THE KOHN SUM RULE AND THE ZERO-POINT ENERGY OF A COULOMB LATTICE

Premises and notation

N₀ identical point particles of charge Q and mass M occupy the sites R of a three-dimensional Bravais lattice with number density n. A rigid uniform background of charge density −nQ makes the system neutral. In SI units the pair energy is v(r) = Q²/(4πε₀r).

The potential energy is kept to second order in the displacements ξ(R), which is the harmonic approximation. Each particle stays attached to its site, so exchange is left out. The crystal is taken in the limit N₀ → ∞ with a periodic static potential, that is, with no macroscopic field from surface charges.

Wave vectors q ≠ 0 lie in the first Brillouin zone, G denotes reciprocal lattice vectors, and α, β are Cartesian indices. The plasma frequency is defined by

ω_p² = nQ²/(ε₀M).   (1)

Problem 1. The dynamical matrix

Find the matrix whose eigenvalues are the squared normal-mode frequencies at wave vector q.

Solution. Let V_b(r) be the potential energy of one particle in the field of the background. The total potential energy is

U = (1/2) Σ_(R≠R′) v(R + ξ(R) − R′ − ξ(R′)) + Σ_R V_b(R + ξ(R)).

Every site of a Bravais lattice is a centre of inversion, so the force on an undisplaced particle vanishes. To first order in the displacements, the particle at the origin obeys

M d²ξ_α(0)/dt² = −Σ_β ∂_α∂_β V_b(0) ξ_β(0) − Σ_β Σ_(R≠0) ∂_α∂_β v(R) [ξ_β(0) − ξ_β(R)].

Insert ξ(R) = w exp(iq·R − iωt), with a constant polarisation vector w. The second derivatives of v are even in R, so the terms in sin q·R cancel between R and −R. The result is D(q)w = ω²w with

M D_αβ(q) = ∂_α∂_β V_b(0) + Σ_(R≠0) (1 − cos q·R) ∂_α∂_β v(R).   (2)

D is a real symmetric 3 × 3 matrix. It has three real eigenvalues ω_s²(q), s = 1, 2, 3, with orthogonal polarisations.

Problem 2. The Kohn sum rule

Show that the sum of the three squared frequencies is independent of q and of the lattice type.

Solution. The sum of the eigenvalues is the trace, and taking the trace of (2) turns each second derivative into a Laplacian:

M tr D(q) = ∇²V_b(0) + Σ_(R≠0) (1 − cos q·R) ∇²v(R).

Since ∇²(1/r) = 0 for r ≠ 0, every term of the lattice sum is zero, whatever the order of summation. The electrostatic potential φ_b of the background obeys Poisson's equation, ∇²φ_b = −(−nQ)/ε₀. With V_b = Qφ_b this gives ∇²V_b = nQ²/ε₀. Dividing by M and using (1),

Σ_s ω_s²(q) = ω_p².   (3)

This is the Kohn sum rule. The other particles determine how ω_p² is shared among the three modes, and the background fixes the total.

Problem 3. The long-wavelength limit

Convert (2) into rapidly convergent sums and find the three frequencies as q → 0.

Solution. Use Ewald's splitting, with an arbitrary inverse length η > 0:

1/r = erfc(ηr)/r + erf(ηr)/r.

The first part is short-ranged and is summed directly. Its second derivatives at R form the matrix

T_αβ(R) = A(R) R_αR_β/R² − B(R) δ_αβ,

where

g(R) = (2η/√π) exp(−η²R²),
B(R) = erfc(ηR)/R³ + g(R)/R²,
A(R) = 3B(R) + 2η²g(R).

The second part is smooth at the origin, so the term R = 0, whose factor 1 − cos q·R is zero, may be added to its sum. Its Fourier transform is (4π/k²) exp(−k²/4η²). Poisson's summation formula states that, for a function f with Fourier transform F,

Σ_R f(R) exp(−iq·R) = n Σ_G F(q + G).

Under the transform, ∂_α∂_β becomes −k_αk_β. In the part without the cosine, the term G = 0 is the curvature of the potential of the particles' mean charge density nQ, because the short-range part of a uniform density contributes a constant potential. This term cancels the background term of (2).

Define K_αβ(k) = (k_αk_β/k²) exp(−k²/4η²). Since Q²/(4πε₀M) = ω_p²/(4πn), the matrix becomes

D(q)/ω_p² = Σ_G K(q + G) − Σ_(G≠0) K(G) + [1/(4πn)] Σ_(R≠0) (1 − cos q·R) T(R).   (4)

Separate the term K(q) from the first sum. The remainder of (4) is smooth near q = 0, even in q and zero at q = 0, so it is of order q². Therefore

D_αβ(q) = ω_p² q_αq_β/q² + O(q²).

The matrix q_αq_β/q² projects onto the direction of q and has eigenvalues 1, 0, 0. One mode becomes longitudinal, with ω_L → ω_p. The other two become transverse, with ω_T² = O(q²). By (3),

ω_L² = ω_p² − ω_T1² − ω_T2²,

so the longitudinal mode takes up the whole sum rule as q → 0.

Problem 4. Bounds on the zero-point energy

Suppose the lattice is harmonically stable, meaning ω_s²(q) ≥ 0 throughout the zone. Express the zero-point energy per particle through the mean frequency and bound it from both sides.

Solution. The zone contains N₀ wave vectors, so there are 3N₀ modes. Define the mode average and the frequency moments by

⟨f⟩ = [1/(3N₀)] Σ_q Σ_s f(ω_s(q)),   u_j = ⟨ω^j⟩/ω_p^j.

If η is chosen proportional to n^(1/3), the right side of (4) is unchanged when the lattice is uniformly rescaled together with its zone. The moments are therefore pure numbers fixed by the shape of the lattice, independent of n, Q and M. The sum rule gives u₂ = 1/3.

Each mode is a harmonic oscillator with ground-state energy ħω/2. The energy per particle is

E_zp = [1/N₀] Σ_q Σ_s ħω_s(q)/2 = (3/2) ħω_p u₁.   (5)

For the upper bound, use at each q the identity

3(ω₁² + ω₂² + ω₃²) − (ω₁ + ω₂ + ω₃)² = (ω₁ − ω₂)² + (ω₂ − ω₃)² + (ω₃ − ω₁)².

The right side is non-negative, so (3) gives ω₁ + ω₂ + ω₃ ≤ √3 ω_p. Averaging over the zone,

⟨ω⟩ ≤ ω_p/√3.

Equality would require three equal frequencies throughout the zone. Problem 3 shows that they differ in a neighbourhood of q = 0, so the inequality is strict.

For the lower bound, the frequencies are non-negative, and hence (ω₁ + ω₂ + ω₃)² ≥ ω₁² + ω₂² + ω₃² = ω_p². Together,

1/3 ≤ u₁ < 1/√3,   ħω_p/2 ≤ E_zp < (√3/2) ħω_p.   (6)

Problem 5. Two points of the bcc zone

For the body-centred cubic (bcc) lattice with cube edge a, find the frequencies at H = (1, 0, 0) and P = (1/2, 1/2, 1/2) without a lattice sum. Here and below, wave vectors are given in units of 2π/a.

Solution. The density is n = 2/a³, and the vectors G are the integer triples with an even sum. Equation (4) gives D(q + G) = D(q), and D(Sq) = S D(q) Sᵀ for a rotation S that maps the lattice onto itself. If Sq − q is a reciprocal lattice vector, D(q) therefore commutes with S.

At both H and P this condition holds for the twofold rotations about the cube axes and for the threefold rotation about [111]. The twofold rotations force the off-diagonal elements to vanish, and the threefold rotation makes the diagonal elements equal. D is then a multiple of the unit matrix, and (3) fixes the multiple:

ω₁ = ω₂ = ω₃ = ω_p/√3 at H and at P.   (7)

Problem 6. The first moment of the bcc lattice

Taking the bcc lattice to be stable, evaluate u₁ by the midpoint rule on cubic meshes of spacing h = 1/2 and h = 1/4. Check the sum rule at the points of the finer mesh.

Solution. The zone is the rhombic dodecahedron |q_x| + |q_y| ≤ 1, |q_y| + |q_z| ≤ 1, |q_z| + |q_x| ≤ 1. The mesh points have coordinates that are odd multiples of h/2, and the zone holds 2/h³ of them.

Points related by cubic symmetry have the same frequencies and are collected into one representative. Its weight is the fraction of the mesh that it stands for. A point on a face of the zone counts 1/2, and a point on an edge counts 1/3.

In (4) choose η = (π/a)√(2/3). The first sum is taken over G = (l₂ + l₃, l₁ + l₃, l₁ + l₂) with integers |l_j| ≤ 2. The second is taken over the five shortest shells of G, and the third over the three shortest shells of R. Diagonalising D for h = 1/4 gives the following frequencies, in ascending order.

8q | weight | ω₁/ω_p | ω₂/ω_p | ω₃/ω_p | Σω²/ω_p²
(1, 1, 1) | 1/16 | 0.113 | 0.113 | 0.987 | 1.0000
(3, 1, 1) | 3/16 | 0.211 | 0.311 | 0.927 | 1.0000
(3, 3, 1) | 3/16 | 0.179 | 0.353 | 0.918 | 1.0000
(3, 3, 3) | 1/16 | 0.420 | 0.420 | 0.805 | 1.0000
(5, 1, 1) | 3/16 | 0.366 | 0.496 | 0.787 | 1.0000
(5, 3, 1) | 3/16 | 0.238 | 0.465 | 0.853 | 1.0000
(5, 3, 3) | 1/16 | 0.301 | 0.674 | 0.674 | 1.0000
(7, 1, 1) | 1/16 | 0.492 | 0.616 | 0.616 | 1.0000

All these eigenvalues are positive. The trace was not imposed in evaluating (4), so the last column checks the truncated sums against (3).

The weighted mean of (ω₁ + ω₂ + ω₃)/(3ω_p) over the table is

u₁ ≈ 0.5113   (bcc, h = 1/4).   (8)

The mesh h = 1/2 has the two representatives (1/4, 1/4, 1/4) and (3/4, 1/4, 1/4), each of weight 1/2, and gives 0.5140. The two estimates differ by 0.53 %, and both obey (6). The finer-mesh value (8) is used from here on.

Whenever the longitudinal branch of the bcc lattice falls, the two degenerate transverse branches rise, as the sum rule requires; the figure shows them along q = (ζ, ζ, ζ), from (3) and (4). They start from ω_p and from zero, and meet at ω_p/√3 at P and again at ζ = 1, which is equivalent to H. This common value is also the upper bound on the mean frequency, and the zone mean u₁ ≈ 0.5113 lies below it.

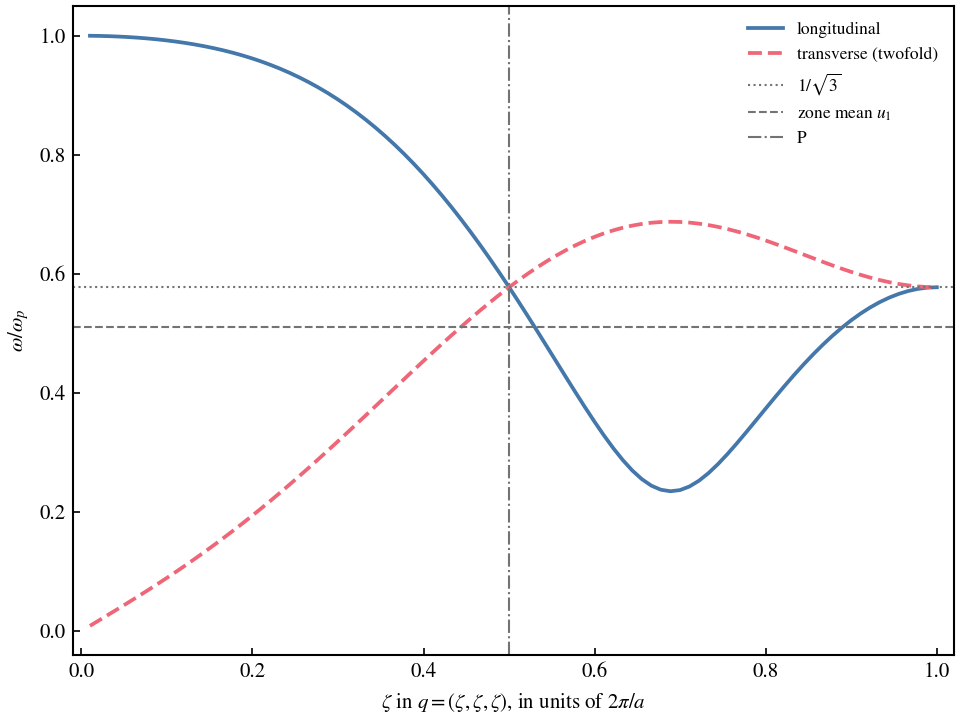

Problem 7. The Wigner crystal

For electrons, with Q = −e and M = m, define r_s by 1/n = (4π/3)(r_s a₀)³, where a₀ = 4πε₀ħ²/(me²) is the Bohr radius. Find E_zp in rydbergs for the bcc crystal. Compare it with the Coulomb energy e²/(4πε₀r_s a₀), and evaluate both the energy and the ratio at r_s = 100.

Solution. The rydberg is Ry = e²/(8πε₀a₀) = ħ²/(2ma₀²). From (1),

(ħω_p)² = (3/r_s³) [e²/(4πε₀a₀)] [ħ²/(ma₀²)] = 12 Ry²/r_s³,

so ħω_p = 2√3 r_s^(−3/2) Ry. Equation (5) becomes

E_zp = C r_s^(−3/2) Ry,   C = 3√3 u₁.   (9)

By (6), √3 ≤ C < 3 for every stable Bravais lattice. For bcc, (8) gives

E_zp ≈ 2.66 r_s^(−3/2) Ry.

The upper bound, which needs no lattice sum, lies 13 % above this value.

The Coulomb energy e²/(4πε₀r_s a₀) equals (2/r_s) Ry. The ratio of E_zp to it is C/(2√r_s), which tends to zero in the low-density limit r_s → ∞. At r_s = 100 the zero-point energy is 36.1 meV per electron and the ratio is 0.133.

Problem 8. Bare ion modes of sodium

Model sodium before electron screening as a bcc lattice of point ions of mass M = 23 amu and charge Q = Ze. Use an assumed valence Z = 1 and an assumed cube edge a = 0.42 nm. The conduction electrons are held fixed as the uniform background. For this model find

(a) the ionic plasma frequency,
(b) the mode frequencies as q → 0 and at H, P and N = (1/2, 1/2, 0),
(c) the mean frequency and the zero-point energy per ion.

Solution. (a) The charge enters (2) through Q², so the results above hold for positive ions in a negative background. The density is n = 2/a³ = 2.70 × 10²⁸ m⁻³, and (1) gives

ω_p = 4.53 × 10¹³ rad/s,
ν_p = ω_p/(2π) = 7.20 THz,
ħω_p = 29.8 meV.

(b) Write ν = ω/(2π). By Problem 3, the two transverse frequencies vanish as q → 0, while the longitudinal frequency tends to 7.20 THz. With the electrons held fixed, the model therefore has no longitudinal sound branch.

By (7), all three modes at H and at P have ν = ν_p/√3 = 4.16 THz.

At N, diagonalising (4) with the sums of Problem 6 gives ν = 0.947, 2.50 and 6.69 THz. Their squares add up to 51.9 THz², and ν_p² = 51.9 THz², as (3) requires.

(c) The moment u₁ depends on the shape of the lattice and not on n, Q or M, so (8) applies to the ions. The mean frequency is

⟨ν⟩ = u₁ν_p ≈ 3.68 THz,

below the bound ν_p/√3 = 4.16 THz. The bounds (6) place the zero-point energy between 14.9 meV and 25.8 meV per ion, and (5) gives

E_zp = (3/2) ħω_p u₁ ≈ 22.9 meV per ion.

The same value follows from the Wigner crystal by scaling. At fixed number density, ω_p is proportional to |Q|/√M, so (9) turns into

E_zp = C Z √(m/M) r_s^(−3/2) Ry,

where r_s = (3/8π)^(1/3) a/a₀ = 3.91 is formed from the ion density. With √(m/M) = 0.00488, the bare zero-point energy of the sodium model is again 22.9 meV per ion.